Crystallographic restriction and the five plane lattices

Conventions

A plane lattice L is the set of vectors m₁a₁ + m₂a₂ with integer m₁, m₂ and linearly independent a₁, a₂, called a primitive basis. Its point group consists of the rotations and mirrors that fix the origin and map L onto itself. A rotation by 2π/n has order n. The group Cₙ consists of n rotations, and Dₙ of n rotations and n mirrors. Two lattices are of the same type if their point groups have the same integer matrices in suitable primitive bases.

Result

A rotation by φ that maps a plane lattice onto itself satisfies

2 cos φ = integer, so that n = 1, 2, 3, 4 or 6.  (1)

The same holds for any crystal whose translations form such a lattice. There are five types of plane lattice:

• Oblique: point group C₂, with 2 operations and no mirror.
• Rectangular: point group D₂, with 4 operations; the primitive cell is a rectangle with unequal sides.
• Centred rectangular: point group D₂, with 4 operations; a rectangle has an added lattice point at its centre, and its ratio of longer to shorter side is neither 1 nor √3.
• Square: point group D₄, with 8 operations; equal basis vectors at 90°.
• Hexagonal: point group D₆, with 12 operations; equal basis vectors at 120°.

Problem

Graphene is modelled as a flat, infinite honeycomb net of identical point atoms. In Cartesian components the basis is a₁ = a(1, 0), a₂ = a(−1/2, √3/2). In fractional coordinates, which refer to a₁ and a₂, the atoms lie at r_A = (1/3, 2/3) and r_B = (2/3, 1/3) and at all positions that differ from these by vectors of L. The origin is an empty hexagon centre. The bond length |r_B − r_A| has the assumed value d = 0.14 nm, and all numerical results belong to this model.

(a) Derive the restriction (1) and the five types.

(b) Identify the translation lattice of the net. Find a, the cell area and the number of atoms per area.

(c) Find the highest order of rotation about a hexagon centre and about an atom. Show by a length that a fivefold axis is impossible.

(d) The net is stretched homogeneously by x → Fx = x + ε(u·x)u, with ε = 0.05 and a unit vector u at the angle θ to a₁. Find the lattice type and a primitive cell for θ = 0° and θ = 15°.

Solution

(a) Restriction and classification

Let x → Rx + s be a symmetry of a crystal, with R a rotation by φ. Applying its inverse, then a lattice translation t, then the operation itself gives the translation Rt. Hence R maps L onto itself, wherever the axis lies.

The vectors Ra₁ and Ra₂ are therefore integer combinations of a₁ and a₂. If B is the matrix with columns a₁ and a₂, this reads RB = BM with an integer matrix M. The trace is unchanged by a change of basis, so

tr M = tr(B⁻¹RB) = tr R = 2 cos φ.

Since |cos φ| ≤ 1, this integer is 2, −2, −1, 0 or 1. The angles are 0°, 180°, ±120°, ±90° and ±60°, of orders 1, 2, 3, 4 and 6. This proves (1).

The rotations of L thus form a finite group, generated by the one with the smallest positive angle. Every lattice contains −t together with t, so the half turn belongs to this group and its order is 2, 4 or 6. The product of two mirrors is a rotation, so there is either no mirror or as many mirrors as rotations.

Orders 4 and 6. Take a shortest nonzero lattice vector as a₁, and its image under rotation by 90° or 120°, respectively, as a₂. Subtracting integer multiples of these reduces any lattice vector to v = xa₁ + ya₂ with |x|, |y| ≤ 1/2. Because a₁ and a₂ are not parallel, the triangle inequality gives |v| < |a₁|, which forces v = 0. The pair is therefore a primitive basis, and the lattice is square or hexagonal. The mirror that exchanges a₁ and a₂ preserves L, so the point groups have 8 and 12 operations.

Order 2 without a mirror. The point group consists of the identity and the half turn. This is the oblique type.

Order 2 with a mirror σ. Combining σ with the half turn gives a second mirror perpendicular to the first. For any lattice vector v, the lattice vectors v + σv and v − σv lie along the two mirror lines. Let p and q be the shortest nonzero lattice vectors on these lines. Then

2v = (v + σv) + (v − σv) = jp + kq,

with integers j and k. Up to multiples of p and q, the vector v is 0, p/2, q/2 or (p + q)/2. The choice of p and q excludes p/2 and q/2. If (p + q)/2 is absent from L, the lattice is rectangular; if it is present, the lattice is centred rectangular. These types differ, because the vectors on the mirror lines generate L in the first case and fail to do so in the second.

The same construction applied to the mirrors of a square lattice gives a primitive or a centred cell with |p| = |q|. For a hexagonal lattice it gives a centred cell with side ratio √3, for example p = a₁, q = a₁ + 2a₂. The ratio 1 is therefore excluded from both rectangular types, and √3 from the centred type. All cases are now covered, and there are five types.

(b) Lattice of the honeycomb net

The bond vector is δ = r_B − r_A = (1/3, −1/3). A translation of the net that does not belong to L would have to carry A sites to B sites, and so equal δ up to a vector of L. It would carry r_B to r_B + δ = (1, 0), an empty hexagon centre. The translation lattice is therefore L, which is hexagonal, with two atoms per primitive cell.

Since a₁·a₂ = −a²/2, a vector with fractional coordinates (x, y) has the squared length

|xa₁ + ya₂|² = a²(x² − xy + y²).  (2)

For δ this gives d² = a²/3. The lattice parameter, cell area S and atom density are

a = √3 d = √3 × 0.14 nm = 0.2425 nm,

S = (√3/2)a² = (√3/2) × (0.2425 nm)² = 0.0509 nm²,

2/S = 39.3 atoms per nm².

For integer x and y, the bracket N in (2) is an integer with 4N = (2x − y)² + 3y². The value N = 2 has no solution, and N = 1 has six: ±t₁, ±t₂, ±t₃, where t₁ = a₁, t₂ = a₁ + a₂ and t₃ = a₂. These have length a, and all other nonzero lattice vectors have length at least √3 a.

(c) Rotations

The counterclockwise rotation by 60° sends a₁ to a₁ + a₂ and a₂ to −a₁. Its matrix acts as M(x, y) = (x − y, x) and has trace 1 = 2 cos 60°. It sends r_A to (−1/3, 1/3), a B site, and r_B to r_A. A hexagon centre is therefore a sixfold axis.

About the atom at r_A, the same rotation sends its neighbour r_B to r_A + Mδ = (1, 1), which is empty. The rotation by 120° sends it to r_A + M²δ = (2/3, 4/3), a B site, and preserves both sets of sites. An atom lies on a threefold axis.

If a rotation R by φ = 2π/5 were a symmetry, L would contain Ra₁ + R⁻¹a₁ = (2 cos φ)a₁. The length of this vector is

0.6180 × 0.2425 nm = 0.150 nm.

It is nonzero and less than the shortest lattice length a, so a fivefold axis is impossible.

(d) Stretched net

The new translation lattice is FL. With κ = 2ε + ε² = 0.1025, the definition of F gives Fs·Ft = s·t + κ(u·s)(u·t) for any vectors s and t. The vectors t₁, t₂, t₃ make the angles ψᵢ = 0°, 60°, 120° with a₁, so their new lengths are

ℓᵢ = a√[1 + κ cos²(ψᵢ − θ)].

The pair Ft₂, Ft₃ is a primitive basis, and its angle γ follows from

cos γ = a²[1/2 + κ cos(60° − θ) cos(120° − θ)]/(ℓ₂ℓ₃).

For θ = 0°, the primitive cell has ℓ₂ = ℓ₃ = 0.2456 nm and γ = 62.4°. The mirrors along and across a₁ commute with F and survive. The centred cell has the sides

|p| = (1 + ε)a = 0.2546 nm,  |q| = √3 a = 0.4200 nm.

Their ratio, 1.65, lies strictly between 1 and √3. The lattice is centred rectangular.

For θ = 15°, the three lengths are all different:

ℓ₁ = 0.2538 nm,  ℓ₂ = 0.2486 nm,  ℓ₃ = 0.2433 nm.

F shortens no vector, so every other nonzero lattice vector still has length at least √3 a = 0.4200 nm, which exceeds all three. A point operation must therefore send each Ftᵢ to ±Ftᵢ. Because t₂ = t₁ + t₃, the three signs agree, which leaves the identity and the half turn. The lattice is oblique, with primitive cell sides ℓ₂ and ℓ₃ and angle γ = 62.1°.

The lengths ℓ₁, ℓ₂ and ℓ₃ are plotted against the stretch direction θ for ε = 0.05 and d = 0.14 nm, with the case θ = 15° marked. Two of them coincide only at the ends of the range, where u lies along a mirror line of the net: ℓ₂ = ℓ₃ at θ = 0° and ℓ₁ = ℓ₂ at θ = 30°. At every angle in between, all three differ and the lattice is oblique.

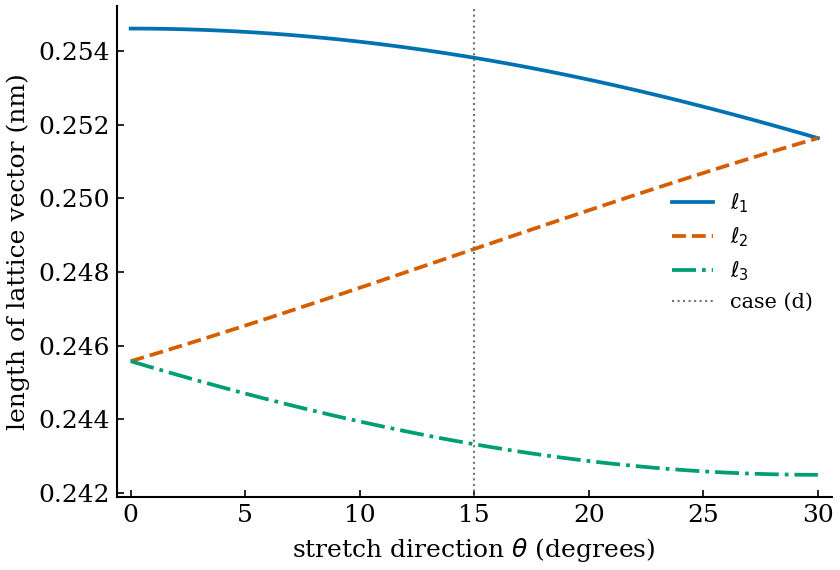

